Ballistic injection velocity of a degenerate subband: a wrong count and its repair

The first derivation below is wrong. In it I fill the states of both signs of velocity at the top of the source barrier, although at high drain bias the drain supplies no electrons to that point. I follow the attempt to its wrong answer, find the symptom and the faulty line, redo the count, and work out the error for a model inversion layer.

1. Premises and conventions

The channel runs along x from source to drain. It is uniform along y and wide enough for ky to be treated as continuous. The electrons occupy one parabolic subband with isotropic in-plane mass m, spin degeneracy 2 and valley degeneracy gv. I evaluate everything at the top of the barrier, where the subband edge has its maximum E₀ along the channel. There the energy and the velocity along the channel are

E = E₀ + ħ²k²/(2m),  vx = (ħk/m) cos θ,

where k is measured from the valley minimum and θ is the angle between the wave vector and the x axis. The number of states per area in an element d²k is 2gv d²k/(2π)². Summing over all directions gives the density of states per area and energy,

D = gv m/(πħ²).  (1)

The temperature is zero. The motion is semiclassical and ballistic, with no scattering, tunnelling or quantum reflection. Source and drain are reservoirs that absorb every electron reaching them, with electrochemical potentials μS and μD = μS − qVds, where q is the positive elementary charge. I write E_F = μS − E₀ for the height of the source Fermi level above the barrier top. High drain bias means qVds ≥ E_F, so that μD lies at or below E₀.

The sheet density at the barrier top is n. The current per width J is q times the net electron flux from source to drain, and I define the injection velocity at high bias by

J_on = q n v_inj.  (2)

For the model inversion layer I assume gv = 2 and m = 0.2 mₑ, where mₑ is the free-electron mass, and I assume that no other subband is occupied. All numbers below belong to this model. My working point is n = 4 × 10¹² cm⁻² and Vds = 0.5 V.

2. The wrong attempt

Wrong lines carry the letter W, and their results carry the subscript w.

I take the electrons at the barrier top to be a degenerate two-dimensional gas and fill a whole Fermi disc of radius k_w:

n = [2gv/(2π)²] π k_w² = gv k_w²/(2π).  (W1)

This gives k_w = √(2πn/gv) and a Fermi energy E_w = ħ²k_w²/(2m) = n/D, which I identify with the height of the source Fermi level above E₀.

Next I average vx over the electrons that move toward the drain. For a half disc of any radius K, with −π/2 < θ < π/2, the integral of k cos θ over the area element k dk dθ is (2/3)K³, and the area is πK²/2. The mean forward velocity is therefore

⟨vx⟩ = (ħ/m)(2/3)K³/(πK²/2) = 4ħK/(3πm).  (3)

Putting K = k_w gives my wrong injection velocity,

v_w = (4ħ/(3m)) √(2n/(πgv)),  (W2)

and multiplying by qn gives my wrong on-current,

J_w = (4qħ/(3m)) √(2/(πgv)) n^(3/2).  (W3)

At the working point these wrong lines give E_w = 23.9 meV, v_w = 8.71 × 10⁶ cm/s and J_w = 0.558 mA/µm.

3. The symptom

I compare (W3) with the largest current that the source can deliver. By the Landauer formula at zero temperature, a transverse mode with both spins and unit transmission carries a current 2q/h per unit energy, with h = 2πħ. At kinetic energy ε above E₀ the transverse wave number ranges from −k to k, with k = √(2mε)/ħ. The number of modes per width, valleys included, is then gv k/π. Integrating up to the source Fermi level gives

J_max = (2q/h) ∫ (gv/π) (√(2mε)/ħ) dε = A E_F^(3/2),  (4)

where ε runs from 0 to E_F and

A = 2q gv √(2m)/(3π²ħ²).

A transmission below one lowers the current, and so does any flux coming back from the drain. Equation (4) is thus a ceiling for a given E_F.

Now I express my result through its own Fermi energy. Inserting (W1) and (3) into J_w = q n v_w gives

J_w = 2q gv ħ k_w³/(3π²m) = 2[A E_w^(3/2)].  (W4)

This is twice the ceiling. At the working point a source with its Fermi level 23.9 meV above the barrier can deliver at most 0.279 mA/µm, and I have claimed 0.558 mA/µm. My answer would need a transmission of two in every mode.

A second check shows where to look. The current of any occupation is the integral of q vx over the occupied states. For the whole disc of (W1), the angular factor is the integral of cos θ over a full turn, which vanishes. The state that I filled carries no net current. I obtained a current from it by giving all n electrons the mean velocity of the forward half, although half of them move the other way.

4. The faulty line

The faulty line is (W1). Equation (3) is a correct average over a half disc, and (2) is a definition. Lines (W2) and (W3) inherit the error through the radius k_w.

To see which states are occupied, I trace each one back in time. Since E₀ is the maximum of the subband edge, an electron with kx ≠ 0 at the top has at least as much kinetic energy along x everywhere else in the channel, and it meets no turning point. A state with kx > 0 therefore came from the source, and a state with kx < 0 came from the drain. Without scattering the occupation is constant along a trajectory, by Liouville's theorem. The forward states are filled up to μS and the backward states up to μD.

A whole disc requires μD = μS, which is the condition Vds = 0. At high bias μD lies at or below E₀, so every backward state at the barrier top is empty. In (W1) I put half of the charge into states that neither contact fills.

Keeping (W1) and counting half of the charge in the current does not repair this. That patch gives q(n/2)v_w = A E_w^(3/2), which respects the ceiling. But once the backward states are emptied, the density left at the barrier top is n/2, and the patched current belongs to that density. To hold n electrons per area in forward states I have to enlarge the radius.

5. The mended derivation

I fill the half disc kx > 0 up to a radius k_F:

n = [2gv/(2π)²] (π k_F²/2) = gv k_F²/(4π).  (5)

Hence

k_F = √(4πn/gv) = √2 k_w,  E_F = 2n/D = 2E_w.  (6)

Every occupied state now lies in the half disc over which (3) was taken, so (3) with K = k_F is the mean velocity of all n electrons:

v_inj = (4ħ/(3πm)) √(4πn/gv) = (8ħ/(3m)) √(n/(πgv)).  (7)

The on-current per width follows from (2):

J_on = (8qħ/(3m)) n^(3/2)/√(πgv).  (8)

One power of n in (8) counts the carriers. The remaining half power arises because the Pauli principle forces added carriers into states of higher velocity, with k_F growing as √n. Equations (7) and (8) hold for one isotropic parabolic subband at T = 0, with ballistic semiclassical motion between absorbing reservoirs and qVds ≥ 2n/D.

I repeat the check that the attempt failed. Inserting (5) and (3) into (2) gives

J_on = q gv ħ k_F³/(3π²m) = A E_F^(3/2).  (9)

This equals the ceiling (4), as it must when the transmission is one and the drain returns nothing.

The same count at lower bias shows how the whole disc turns into the half disc. For qVds < E_F the backward states are filled up to a kinetic energy E_F − qVds. Each half of k space has the density of states D/2, so

n = (D/2) [E_F + (E_F − qVds)],

J = A [E_F^(3/2) − (E_F − qVds)^(3/2)].  (10)

I hold n fixed and define Vsat = 2n/(qD) and u = Vds/Vsat. The density equation gives E_F = (n/D)(1 + u) and E_F − qVds = (n/D)(1 − u). For 0 ≤ u ≤ 1 the current is then

J/J_on = [(1 + u)/2]^(3/2) − [(1 − u)/2]^(3/2),  (11)

and the backward states hold the fraction (1 − u)/2 of the charge. At u = 0 I recover the disc of (W1), with zero current. As u rises, charge passes from the backward to the forward states and E_F climbs. At u = 1 the backward states are empty, E_F has doubled, and the current has reached (8). At the working point Vsat = 47.9 mV, which is below the applied Vds, so the high-bias condition is met.

6. Size of the error at a given density

Dividing (W2) by (7), and (W3) by (8), gives

v_w/v_inj = J_w/J_on = 1/√2.  (12)

The wrong velocity and current are too low by 29.3 %, whatever the values of n, m and gv. The wrong Fermi energy is half of the right one. At the working point the mended results are E_F = 47.9 meV, v_inj = 1.23 × 10⁷ cm/s and J_on = 0.789 mA/µm, so the attempt misses 0.231 mA/µm. The patch of section 4 is worse: it gives J_on/(2√2), too low by 64.6 %.

For three densities in the model I find:

n (cm⁻²) | E_F (meV) | v_inj (cm/s) | wrong v_w (cm/s) | J_on (mA/µm) | wrong J_w (mA/µm)
2 × 10¹² | 23.9 | 8.71 × 10⁶ | 6.16 × 10⁶ | 0.279 | 0.197
4 × 10¹² | 47.9 | 1.23 × 10⁷ | 8.71 × 10⁶ | 0.789 | 0.558
8 × 10¹² | 95.8 | 1.74 × 10⁷ | 1.23 × 10⁷ | 2.23 | 1.58

The condition qVds ≥ E_F holds in every row. From the first row to the last the density rises by a factor 4, the velocity by a factor 2 and the current by a factor 8, in the right and the wrong columns alike. A check of the three-halves exponent cannot reveal this slip. Nor can a fit to (8) with a free mass, because (W3) reproduces (8) at every density if m is replaced by m/√2, here 0.141 mₑ.

7. Size of the error at a given gate voltage

If the gate voltage is fixed instead of the density, the wrong count also changes n. I assume that the gate couples to the barrier top through a constant capacitance per area C, and that the drain has no electrostatic influence there. Let Vov be the gate voltage measured from the value at which E₀ reaches μS in the empty channel. The gate lowers the subband edge and the electron charge raises it, so that E₀ = μS − qVov + q²n/C, or

Vov = qn/C + E_F/q.  (13)

With E_F = 2n/D from (6), and the quantum capacitance of the forward states C_Q = q²D/2, this becomes

qn = C Vov/(1 + r),  r = C/C_Q.  (14)

The density is proportional to Vov, so (8) makes the on-current proportional to Vov^(3/2).

The wrong count puts E_w = n/D into (13). It doubles the quantum capacitance and yields the wrong density qn_w = C Vov/(1 + r/2). Using n_w in (W3) and n in (8), I get

J_w/J_on = (1/√2) [(1 + r)/(1 + r/2)]^(3/2).  (15)

The bracket equals 2 − 2/(2 + r), which rises steadily from 1 to 2 as r increases. For r → 0 the gate fixes the charge, and (15) returns to (12). For r → ∞ the gate fixes the Fermi level, and (15) tends to 2, the excess found in (W4). The error changes sign at

r = (2^(1/3) − 1)/(1 − 2^(−2/3)) = 0.702,

where the excess charge cancels the deficit in velocity and the wrong count happens to give the right current.

Equation (15) makes the error at a given gate voltage depend on r alone, so I plot J_w/J_on against r, together with the constant 1/√2 that (12) gives at a given density. The two agree for small r, where the gate fixes the charge. As r grows, the ratio at a given gate voltage rises through 1 at r = 0.702 and approaches 2, so the same wrong count underestimates the current for a weakly coupled gate and overestimates it for a strongly coupled one.

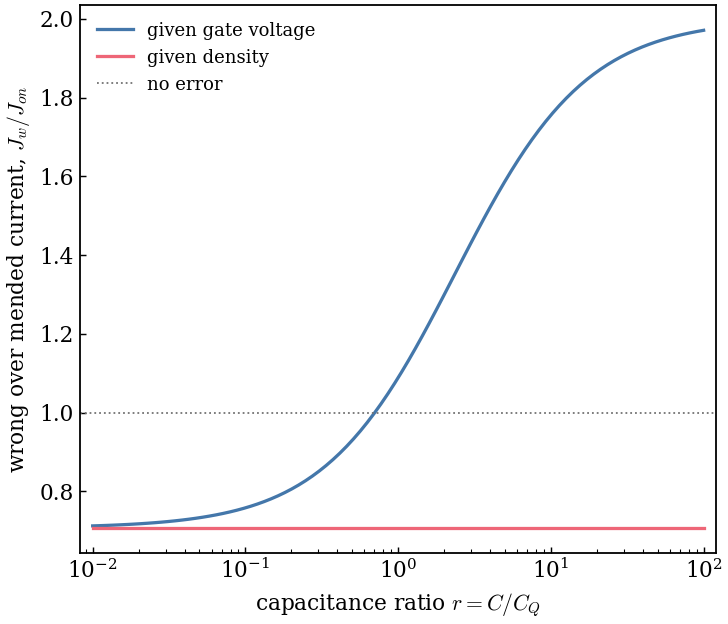

For the model I assume a gate dielectric of relative permittivity κ = 4 and thickness t = 2 nm, and set C = κε₀/t, with ε₀ the vacuum permittivity. Then r = 0.132, below the value at which the sign changes. At Vov = 0.4 V the mended density is 3.90 × 10¹² cm⁻², with E_F = 46.7 meV, again below qVds. The wrong density is 4.15 × 10¹² cm⁻². The mended on-current is 0.761 mA/µm and the wrong one is 0.589 mA/µm. Filling the backward states thus underestimates the model's on-current by 22.6 % at this gate voltage, compared with 29.3 % at a given density.